Electrostatic length of a gate-all-around pillar, inferred from threshold data

PROBLEM

Three vertical DRAM access transistors are modelled as semiconductor cylinders of radius R = 15 nm, each surrounded by an oxide of thickness t = 5 nm and a gate. They differ in gate length G alone. The source and drain ends reach under the gate by an unknown total length δ, so the electrical channel length is L = G − δ.

The datum for each transistor is the threshold slope S = −dV_T/dV_D at V_D → 0. Here V_D and the gate voltage V_G are measured from the source, and the threshold V_T is the gate voltage at which the lowest potential on the pillar axis reaches a fixed value. The readings below are made for this exercise and rounded to one decimal:

G = 70 nm: S = 88.1 mV/V
G = 90 nm: S = 36.3 mV/V
G = 110 nm: S = 15.4 mV/V

Each reading has an independent standard error σ_S = 0.3 mV/V, rounding included. R, t and G are taken as exact. Find the axial decay length λ, the overlap δ and the permittivity ratio ρ = ε_s/ε_ox of semiconductor to oxide, with their standard errors.

RELATIONS USED

(1) λ² = R²/4 + (ρR²/2) ln(1 + t/R)

(2) S = 1/[4 sinh²(L/4λ)]

(3) y ≡ 4 arsinh[1/(2√S)] = (G − δ)/λ

In formulas (2) and (3), S is a pure number: 1 mV/V is one thousandth. Relation (3) turns the problem into a straight line of y against G, with slope 1/λ and zero crossing at G = δ.

ANSWER

The transformed data and their standard errors are:

G = 70 nm: y = 5.172 ± 0.006
G = 90 nm: y = 6.770 ± 0.015
G = 110 nm: y = 8.407 ± 0.038

A weighted straight-line fit gives

λ = 12.45 ± 0.10 nm
δ = 5.6 ± 0.5 nm

and relation (1) then gives

ρ = 3.05 ± 0.08.

The weighted sum of squared residuals is χ² = 0.64. Three data and two fitted parameters leave one degree of freedom, for which the expected value is 1. The scatter is therefore compatible with the stated errors.

PROOF OF THE DECAY LENGTH

Premises: the semiconductor holds a uniform density N of ionised acceptors and no mobile charge; the oxide is free of charge and its field is radial; the potential in the pillar is parabolic in the radius r,

φ(r,z) = φ_c(z) + a(z) r².

The term linear in r is absent because the radial field vanishes on the axis.

Let V = V_G − V_FB, with V_FB the constant flat-band voltage. In the oxide the potential varies as ln r, so continuity of the radial displacement at r = R requires

2ε_s aR = ε_ox (V − φ_c − aR²)/[R ln(1 + t/R)].

Solving for a gives

a = (V − φ_c)/{R²[1 + 2ρ ln(1 + t/R)]}.

Poisson's equation, imposed on the axis, reads φ_c″ + 4a = qN/ε_s, where q is the elementary charge. Inserting a yields

φ_c″ − (φ_c − V)/λ² = qN/ε_s,

with λ² equal to one quarter of R²[1 + 2ρ ln(1 + t/R)]. This is relation (1).

PROOF OF THE THRESHOLD SLOPE

Far from both ends the axis potential would be φ_∞ = V − qNλ²/ε_s, which follows V_G one to one. Let the ends be held at φ_c(0) = φ_0 and φ_c(L) = φ_0 + V_D, with φ_0 > φ_∞. The solution is

φ_c = φ_∞ + (φ_0 − φ_∞) cosh[(z − L/2)/λ]/cosh(L/2λ) + V_D sinh(z/λ)/sinh(L/λ).

At V_D = 0 the minimum lies at z = L/2. Because the axial slope vanishes there, a shift of the minimum's position does not change its value to first order. The derivatives of the minimum potential φ_m are therefore those of φ_c at fixed z = L/2:

∂φ_m/∂V_D = sinh(L/2λ)/sinh(L/λ) = 1/[2 cosh(L/2λ)]

∂φ_m/∂V_G = 1 − 1/cosh(L/2λ).

At threshold φ_m is fixed, so S is the first derivative divided by the second:

S = 1/{2[cosh(L/2λ) − 1]} = 1/[4 sinh²(L/4λ)].

This is relation (2), and solving it for L/λ gives relation (3).

PROOF OF THE ESTIMATES AND THEIR ERRORS

Errors are carried to first order. Differentiating (3) gives

dy/dS = −2/[S√(1 + 4S)], hence σ_y = 2σ_S/[S√(1 + 4S)].

With equal σ_S, a smaller S has a larger σ_y, so the longest transistor carries the least weight.

Let w_i = 1/σ_y,i² and W = Σw_i. Let Ḡ and ȳ be the means of G and y with these weights, and let Q = Σw_i(G_i − Ḡ)². Minimising χ² = Σw_i[y_i − (G_i − δ)/λ]² gives

1/λ = Σw_i(G_i − Ḡ)y_i/Q, δ = Ḡ − λȳ.

The weights are held fixed when errors are propagated. The slope 1/λ then has variance Σw_i²(G_i − Ḡ)²σ_y,i²/Q² = 1/Q, and since dλ = −λ² d(1/λ),

σ_λ = λ²/√Q.

The mean ȳ has variance 1/W. Its covariance with the slope is Σw_i(G_i − Ḡ)/(WQ) = 0, so the two contributions to δ add in squares:

σ_δ² = λ²/W + ȳ²σ_λ².

The covariance of λ and δ is −ȳσ_λ², which gives a correlation coefficient of -0.992. The errors of λ and δ must therefore not be treated as independent.

Solving (1) for the permittivity ratio and differentiating gives

ρ = (4λ² − R²)/[2R² ln(1 + t/R)]

σ_ρ = 4λσ_λ/[R² ln(1 + t/R)].

In relative terms, σ_ρ/ρ = 2(σ_λ/λ) · λ²/(λ² − R²/4). The last factor exceeds 1, because the geometric part R²/4 is subtracted without reducing the error. Here a relative error of 0.80 % in λ becomes 2.5 % in ρ.

CONSEQUENCE: BIAS OF A PURE EXPONENTIAL

Relation (2) can be written as

S = exp(−L/2λ)/[1 − exp(−L/2λ)]²,

which tends to exp(−L/2λ) for L ≫ λ. At finite length its logarithmic slope is

d ln S/dL = −coth(L/4λ)/(2λ),

which is steeper than −1/(2λ). Reading the decay as a pure exponential therefore makes λ too small. From the shortest and longest transistors it would give

λ_exp = (G₃ − G₁)/[2 ln(S₁/S₃)] = 11.47 nm,

which lies 9.9 standard errors σ_λ below the fitted value. Inserted in (1), it would give ρ = 2.32 instead of 3.05.

Gate length G is varied in the plot of the threshold slope S, with λ = 12.45 nm and δ = 5.6 nm held at their fitted values. Relation (2) follows the three readings, while the pure exponential with the same λ and δ lies below it. The two curves draw together as G grows, so relation (2) falls more steeply.

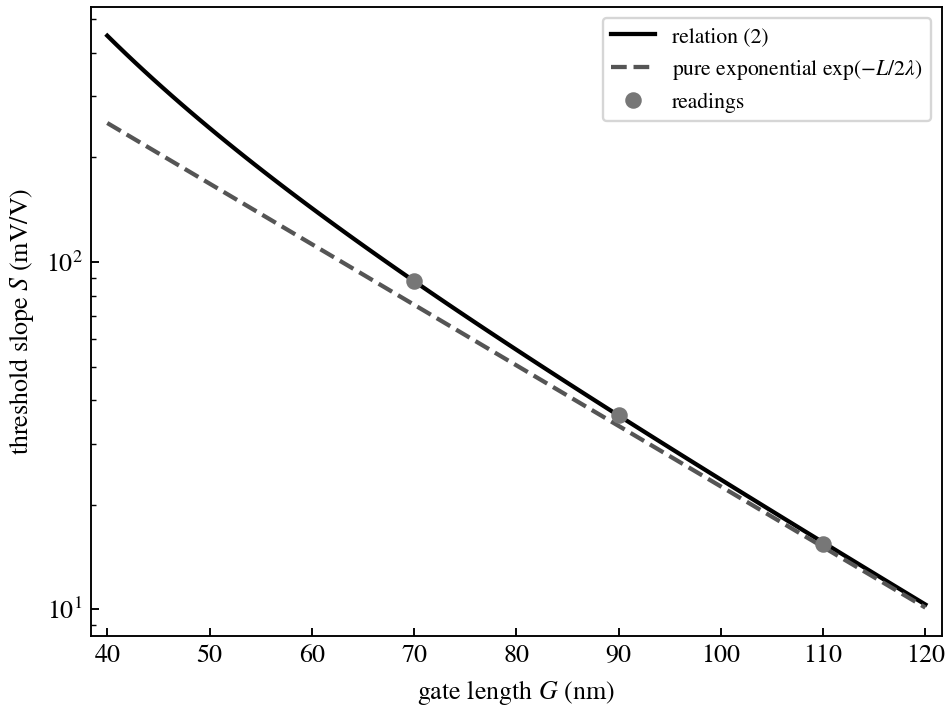

